\paragraph{The rule and its premises.}
The ratio of the $L_3$ and $L_2$ intensities in $2p\to nd$ absorption measures the spin-orbit coupling per hole of the $d$ shell:
\begin{equation}\label{eq:rule}
B\equiv\frac{I(L_3)}{I(L_2)}=\frac{2+r}{1-r},\qquad r=\frac{Z}{n_h}.
\end{equation}
Here $n_h>0$ is the number of $d$ holes, and $Z$ is the one-electron operator $\mathbf l\cdot\mathbf s$ summed over these holes and averaged in the initial state. Angular momenta are in units of $\hbar$, with Condon--Shortley phases. The problems below derive the rule from four premises.
\begin{enumerate}
\item The transitions are electric-dipole transitions from $2p$ to one $nd$ shell. Each shell has a single radial function, the same for both of its $j$ values and for the initial and final states.
\item The $2p$ shell is full in the initial state $|g\rangle$.
\item An intensity is the squared matrix element, summed over all final states of an edge and over three orthogonal polarisations. Factors of photon energy are divided out.
\item Each final state has a core hole of definite $j$, namely $3/2$ at $L_3$ and $1/2$ at $L_2$. This is the limit in which the core spin-orbit splitting is far above the core-valence interaction.
\end{enumerate}

\paragraph{Problem 1. At ``definite $j$''.}
Express the projectors on the $j$ levels of a $p$ shell and of a $d$ shell through $\mathbf l\cdot\mathbf s$.

\emph{Solution.} From $\mathbf j^2=\mathbf l^2+\mathbf s^2+2\,\mathbf l\cdot\mathbf s$, the eigenvalue of $\mathbf l\cdot\mathbf s$ is $l/2$ for $j=l+1/2$ and $-(l+1)/2$ for $j=l-1/2$. This gives $1/2$ and $-1$ in the $p$ shell, and $1$ and $-3/2$ in the $d$ shell. Each projector is the linear function of $\mathbf l\cdot\mathbf s$ that equals one at its own eigenvalue and zero at the other. Writing $\mathbf l_p$ for the core and $\mathbf l$ for the $d$ shell,
\begin{equation}\label{eq:P}
P_{3/2}=\frac{2+2\,\mathbf l_p\cdot\mathbf s}{3},\qquad
P_{1/2}=\frac{1-2\,\mathbf l_p\cdot\mathbf s}{3},
\end{equation}
\begin{equation}\label{eq:Q}
Q_{5/2}=\frac{3+2\,\mathbf l\cdot\mathbf s}{5},\qquad
Q_{3/2}=\frac{2-2\,\mathbf l\cdot\mathbf s}{5}.
\end{equation}
Selecting an edge therefore inserts $\mathbf l_p\cdot\mathbf s$ into the intensity.

\paragraph{Problem 2. At ``all final states''.}
Reduce the intensity of an edge to a one-electron trace, for an arbitrary correlated state of the valence electrons.

\emph{Solution.} Let $p_c$ remove an electron from the core spin-orbital $c$, chosen with definite $j$, and let $d_a^\dagger$ create one in the $d$ spin-orbital $a$. Let $t_q$ be the one-electron dipole matrix for the spherical component $q=0,\pm1$. These components are a unitary combination of the three Cartesian ones and give the same polarisation sum. By premise 4, edge $j$ is reached through
\begin{equation}
T_{qj}=\sum_a\sum_{c\in j}(t_q)_{ac}\,d_a^\dagger p_c ,
\end{equation}
and its final states $|f\rangle$ span a space that contains $T_{qj}|g\rangle$. Completeness removes them:
\begin{equation}
I_j=\sum_{q,f}\bigl|\langle f|T_{qj}|g\rangle\bigr|^2
=\sum_q\langle g|T_{qj}^\dagger T_{qj}|g\rangle .
\end{equation}
Since the core is full, $\langle p_c^\dagger d_a d_b^\dagger p_{c'}\rangle=\delta_{cc'}\langle d_a d_b^\dagger\rangle$. Hence
\begin{equation}\label{eq:trace}
I_j=\mathrm{tr}\,(M_jh),\qquad
M_j=\sum_q t_qP_jt_q^\dagger,\qquad
h_{ab}=\langle g|d_ad_b^\dagger|g\rangle .
\end{equation}
The hole density matrix $h$ is positive semidefinite and has trace $n_h$. The final-state Hamiltonian has dropped out. It distributes the intensity within each edge, while the sum is fixed by $h$.

\paragraph{Problem 3. At ``three orthogonal polarisations''.}
Evaluate $M_j$, and show how the core operator $\mathbf l_p$ turns into the valence operator $\mathbf l$.

\emph{Solution.} The dipole operator leaves the spin alone. By the Wigner--Eckart theorem and premise 1, its element from the $p$ orbital $\mu$ to the $d$ orbital $m$ is a common constant times a Clebsch--Gordan coefficient. We choose the unit of intensity so that this constant is one:
\begin{equation}
(t_q)_{m\mu}=\langle 2m|1\mu;1q\rangle .
\end{equation}
For any orbital operator $A$ of the $p$ shell it follows that
\begin{equation}
\sum_q\bigl(t_qAt_q^\dagger\bigr)_{mm'}=\langle 2m|A\otimes1|2m'\rangle ,
\end{equation}
where the right side is taken in the product space of two unit angular momenta, one for the core orbital and one for the polarisation. For $A=1$ it equals $\delta_{mm'}$.

For $A=\mathbf l_p$, note that the state $|2,2\rangle$, with $\mu=q=1$, is symmetric under exchange of the two factors. The total lowering operator is symmetric as well, so all five states $|2m\rangle$ are. The two unit angular momenta thus have equal matrix elements between these states, and their sum is $\mathbf l$. Each contributes half:
\begin{equation}
\sum_q t_qt_q^\dagger=1,\qquad \sum_q t_q\,\mathbf l_p\,t_q^\dagger=\tfrac12\,\mathbf l .
\end{equation}
Inserting the projectors \eqref{eq:P} gives
\begin{equation}\label{eq:M}
M_{3/2}=\frac{2+\mathbf l\cdot\mathbf s}{3},\qquad
M_{1/2}=\frac{1-\mathbf l\cdot\mathbf s}{3}.
\end{equation}
The sum over $q$ is needed for this step. The matrix $t_0$ has no element with $m=\pm2$, so that polarisation by itself would miss holes in these orbitals.

\paragraph{Problem 4. At ``summed over holes''.}
Derive the rule, fix the sign of $Z$, and find the weights of $d_{3/2}$ and $d_{5/2}$ holes.

\emph{Solution.} With $Z=\mathrm{tr}\,(h\,\mathbf l\cdot\mathbf s)$, equations \eqref{eq:trace} and \eqref{eq:M} give
\begin{equation}\label{eq:I}
I(L_3)=\frac{2n_h+Z}{3},\qquad I(L_2)=\frac{n_h-Z}{3}.
\end{equation}
The sum is $n_h$, and the quotient is the rule \eqref{eq:rule}. For $Z=0$ the ratio is $2$, the ratio of the core degeneracies. Solved for $r$, the rule reads
\begin{equation}\label{eq:inverse}
r=\frac{B-2}{B+1}.
\end{equation}

Anticommutation gives $h=1-\rho$, where $\rho_{ab}=\langle d_b^\dagger d_a\rangle$ is the electron density matrix. The trace of $\mathbf l\cdot\mathbf s$ over the shell is $6\cdot1-4\cdot\tfrac32=0$, so
\begin{equation}
Z=-\Bigl\langle\sum_i\mathbf l_i\cdot\mathbf s_i\Bigr\rangle ,
\end{equation}
with $i$ running over the $d$ \emph{electrons}. When $Z$ is abbreviated as $\langle\mathbf L\cdot\mathbf S\rangle$, this one-body sum with this sign is meant. The product of the total orbital and spin momenta is a different operator, since it contains the terms $\mathbf l_i\cdot\mathbf s_k$ with $i\ne k$.

Now define the hole numbers $n_j=\mathrm{tr}\,(hQ_j)$. Comparison of \eqref{eq:M} with \eqref{eq:Q} shows that $M_{3/2}=Q_{5/2}+Q_{3/2}/6$ and $M_{1/2}=5Q_{3/2}/6$. Therefore
\begin{equation}
B=\frac{6\,n_{5/2}+n_{3/2}}{5\,n_{3/2}} .
\end{equation}
A $d_{3/2}$ hole feeds $L_3$ and $L_2$ with weights $1:5$, and a $d_{5/2}$ hole with weights $6:0$. Elements of $h$ between the two $j$ levels do not enter. Since $n_j\ge0$, we have $-3/2\le r\le1$ and $B\ge1/5$, and $L_2$ vanishes at $r=1$.

\paragraph{Problem 5. At ``far above the core-valence interaction''.}
Relax premise 4 in a model with one final state per edge. The $j=1/2$ state lies higher by $D>0$, and a real core-valence element $v$ couples the two. Their dipole amplitudes are $A_3>0$ and $A_2>0$. At which order in $v/D$ does $B$ change?

\emph{Solution.} A rotation through $\varphi$, with $\tan2\varphi=2v/D$ and $|\varphi|<\pi/4$, diagonalises the two-state Hamiltonian. The lower state is $\cos\varphi\,|3/2\rangle-\sin\varphi\,|1/2\rangle$ and the upper one is $\sin\varphi\,|3/2\rangle+\cos\varphi\,|1/2\rangle$. Thus
\begin{equation}
\begin{aligned}
B&=\left(\frac{A_3\cos\varphi-A_2\sin\varphi}{A_3\sin\varphi+A_2\cos\varphi}\right)^2\\
&=\frac{A_3^2}{A_2^2}\left[1-2\Bigl(\frac{A_3}{A_2}+\frac{A_2}{A_3}\Bigr)\frac vD+O\Bigl(\frac{v^2}{D^2}\Bigr)\right].
\end{aligned}
\end{equation}
The rotation preserves the total intensity, but the ratio changes at first order because the amplitudes interfere. Take $A_3^2/A_2^2=2$ and an assumed $v=1$~eV. An assumed splitting $D=1000$~eV gives $B=1.99$, whereas an assumed $D=10$~eV gives $B=1.33$. In the second case \eqref{eq:inverse} would return $r=-0.29$, although the unmixed intensities correspond to $r=0$.

\paragraph{Problem 6. At ``$j_{\mathrm{eff}}=1/2$''.}
In an octahedral field the $t_{2g}$ orbitals are $|{\pm1}\rangle$ and $|\xi\rangle=(|2\rangle-|{-2}\rangle)/\sqrt2$. The $e_g$ orbitals are $|0\rangle$ and $|\epsilon\rangle=(|2\rangle+|{-2}\rangle)/\sqrt2$. With $\Pi_e$ the projector on $e_g$, take
\begin{equation}\label{eq:H}
H=\Delta\,\Pi_e+\zeta\,\mathbf l\cdot\mathbf s,\qquad \Delta>0,\quad\zeta>0 .
\end{equation}
Find the levels, and show that the $j_{\mathrm{eff}}=1/2$ doublet is of pure $d_{5/2}$ character.

\emph{Solution.} In the basis $|{-1}\rangle,|\xi\rangle,-|1\rangle$, the matrices of $-\mathbf l$ restricted to $t_{2g}$ are those of a unit angular momentum $\mathbf l_{\mathrm{eff}}$. The restricted $\mathbf l\cdot\mathbf s$ is then $-\mathbf l_{\mathrm{eff}}\cdot\mathbf s$. By Problem 1 it equals $1$ on the doublet $j_{\mathrm{eff}}=1/2$ and $-1/2$ on the quartet $j_{\mathrm{eff}}=3/2$, where $\mathbf j_{\mathrm{eff}}=\mathbf l_{\mathrm{eff}}+\mathbf s$.

In the whole shell, $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$ gives
\begin{equation}
\begin{aligned}
\mathbf l\cdot\mathbf s\,|\xi\uparrow\rangle&=|\epsilon\uparrow\rangle-\tfrac1{\sqrt2}|{-1}\downarrow\rangle,\\
\mathbf l\cdot\mathbf s\,|{-1}\downarrow\rangle&=\tfrac12|{-1}\downarrow\rangle+\tfrac1{\sqrt2}\bigl(|\epsilon\uparrow\rangle-|\xi\uparrow\rangle\bigr),\\
\mathbf l\cdot\mathbf s\,|\epsilon\uparrow\rangle&=|\xi\uparrow\rangle+\tfrac1{\sqrt2}|{-1}\downarrow\rangle .
\end{aligned}
\end{equation}
Form the combinations
\begin{equation}
|\psi\rangle=\frac{|\xi\uparrow\rangle-\sqrt2\,|{-1}\downarrow\rangle}{\sqrt3},\qquad
|\chi\rangle=\frac{\sqrt2\,|\xi\uparrow\rangle+|{-1}\downarrow\rangle}{\sqrt3}.
\end{equation}
The $e_g$ terms cancel in $\mathbf l\cdot\mathbf s\,|\psi\rangle$, leaving $|\psi\rangle$ itself. So $|\psi\rangle$ and its time-reversed partner form the $j_{\mathrm{eff}}=1/2$ doublet, have energy $\zeta$, and lie within $d_{5/2}$ for every $\Delta$. A hole in this doublet contributes nothing to $L_2$.

The pair $|\chi\rangle,|\epsilon\uparrow\rangle$, the pair $|1\downarrow\rangle,|0\uparrow\rangle$ and their two time-reversed pairs each give the block
\begin{equation}\label{eq:block}
H_2=\begin{pmatrix}-\zeta/2&\sqrt{3/2}\,\zeta\\ \sqrt{3/2}\,\zeta&\Delta\end{pmatrix}.
\end{equation}
Its eigenvalues are therefore two quartets,
\begin{equation}\label{eq:E}
E_\pm=\tfrac12\bigl(\Delta-\tfrac12\zeta\pm W\bigr),\qquad
W=\sqrt{\Delta^2+\Delta\zeta+\tfrac{25}{4}\zeta^2}.
\end{equation}
Because $\det(H_2-\zeta)=-3\zeta\Delta/2$ is negative, the order of the levels is $E_-<\zeta<E_+$.

\paragraph{Problem 7. At ``one hole in Sr$_2$IrO$_4$''.}
Model Sr$_2$IrO$_4$ by the formal charges Sr$^{2+}$, O$^{2-}$ and Ir$^{4+}$, with five independent $5d$ electrons governed by \eqref{eq:H} and with premises 1 to 4. Find $B$ in the limit $\zeta/\Delta\to0$. Which values can $B$ take for any five-electron state with empty $e_g$ orbitals?

\emph{Solution.} Four electrons fill the lower quartet and the fifth enters the doublet, leaving one $j_{\mathrm{eff}}=1/2$ hole. The upper quartet, which is $e_g$ in this limit, is empty too and belongs in the count, so $n_h=5$.

By \eqref{eq:block}, $\mathbf l\cdot\mathbf s$ has zero expectation value in the $e_g$ states. The four $e_g$ holes thus contribute $8/3$ to $L_3$ and $4/3$ to $L_2$, and the doublet hole adds $1$ to $L_3$. Altogether
\begin{equation}
Z=1,\qquad r=\frac15,\qquad B=\frac{11}{4}.
\end{equation}
The whole $L_2$ intensity comes from the $e_g$ holes.

For any five-electron state with empty $e_g$ orbitals, $h=\Pi_e+h_t$, where $h_t$ is a density matrix of unit trace within $t_{2g}$. Then $Z$ lies between the eigenvalues $-1/2$ and $1$ of the restricted $\mathbf l\cdot\mathbf s$. Since $B$ increases with $r$,
\begin{equation}\label{eq:bound}
\frac{19}{11}\le B\le\frac{11}{4}.
\end{equation}
The $j_{\mathrm{eff}}=1/2$ hole attains the upper bound. No rearrangement of the hole within $t_{2g}$ can raise $B$ further.

\paragraph{Problem 8. At ``empty $e_g$ orbitals''.}
Keep $x=\zeta/\Delta$ finite in the same model of Sr$_2$IrO$_4$. Evaluate $B$ for the assumed parameters $\zeta=0.4$~eV and $\Delta=3$~eV. Then find the $\zeta$ that a hypothetical reading $B=5$ would imply at the same $\Delta$.

\emph{Solution.} The order of the levels is unchanged, so there is one hole in the doublet and there are four at $E_+$. By the Hellmann--Feynman theorem, a level has $\langle\mathbf l\cdot\mathbf s\rangle=\partial E/\partial\zeta$. Equation \eqref{eq:E} gives
\begin{equation}
Z=1+4\,\frac{\partial E_+}{\partial\zeta}=\frac{\Delta+\tfrac{25}{2}\zeta}{W}=1+12x+O(x^2).
\end{equation}
Dividing by $n_h=5$,
\begin{equation}\label{eq:rx}
r=\frac{2+25x}{\sqrt{(2+25x)^2+96}} .
\end{equation}
This rises monotonically from $1/5$ at $x=0$ towards $1$, where all five holes are $d_{5/2}$ holes. The same theorem, applied to $\Delta$, gives the $t_{2g}$ weight of the upper quartet:
\begin{equation}
w=1-\frac{\partial E_+}{\partial\Delta}=\frac12\Bigl(1-\frac{\Delta+\zeta/2}{W}\Bigr)=\frac32x^2+O(x^3).
\end{equation}
The weight is of second order in $x$. The change of $Z$ is of first order, because the off-diagonal element of $\mathbf l\cdot\mathbf s$ multiplies the mixing amplitude.

The assumed parameters give $x=0.133$, $Z=2.39$ and $r=0.478$. By \eqref{eq:I}, $I(L_3)=4.13$ and $I(L_2)=0.870$, so the model has
\begin{equation}
B=4.75.
\end{equation}
An admixture of $2.2$ per cent has raised the ratio from $11/4$ to this value, with the wave function of the $j_{\mathrm{eff}}=1/2$ hole unchanged.

How quickly does the mixing of $t_{2g}$ and $e_g$ carry $B$ past the bound for empty $e_g$ orbitals? The plot shows $B$ against $x=\zeta/\Delta$ at $n_h=5$, with the full $Z$ and with its first-order form $1+12x$. The ratio leaves $11/4$ with a finite slope, so any $x>0$ exceeds the bound; at the assumed $x=0.133$ the first-order form gives $B=5.25$, somewhat above the full value $4.75$.

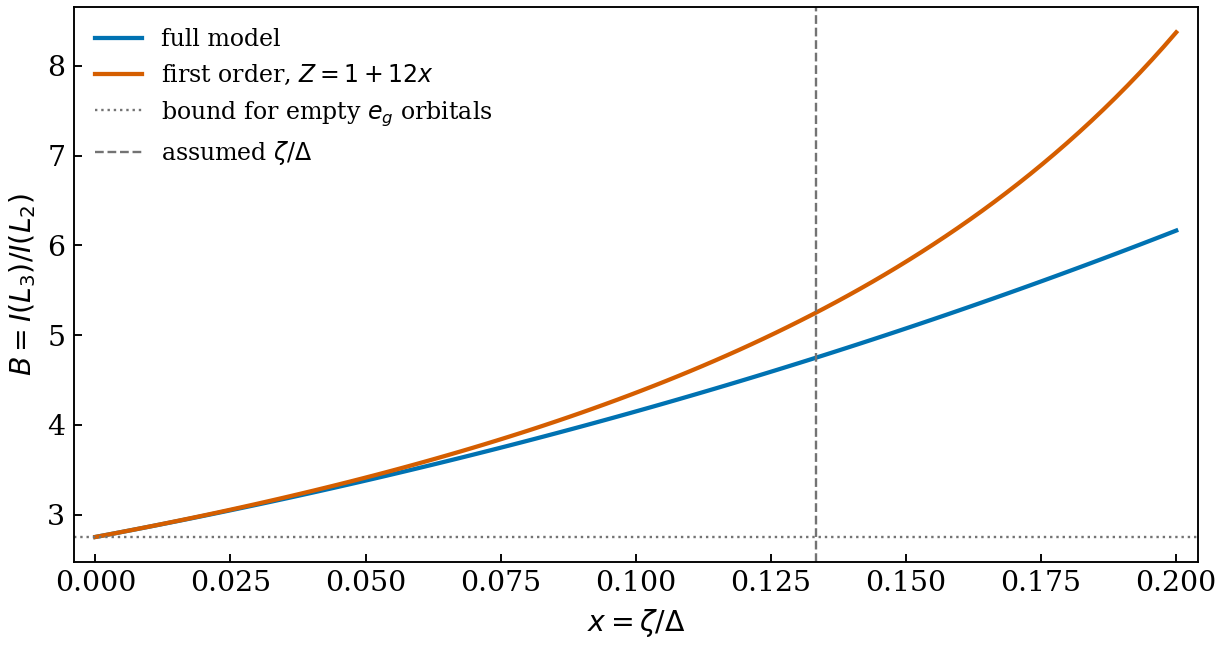

The hypothetical reading exceeds the bound \eqref{eq:bound}, so five electrons cannot produce it with empty $e_g$ orbitals. Equation \eqref{eq:inverse} turns it into $r=0.500$, or $Z=2.50$. Inverting \eqref{eq:rx},
\begin{equation}
x=\frac1{25}\left(\frac{4\sqrt6\,r}{\sqrt{1-r^2}}-2\right)=0.146,
\end{equation}
which means $\zeta=0.439$~eV in the model. Of this $Z$, the $j_{\mathrm{eff}}=1/2$ hole supplies $1$, and the four holes of the upper quartet supply the remaining $1.50$.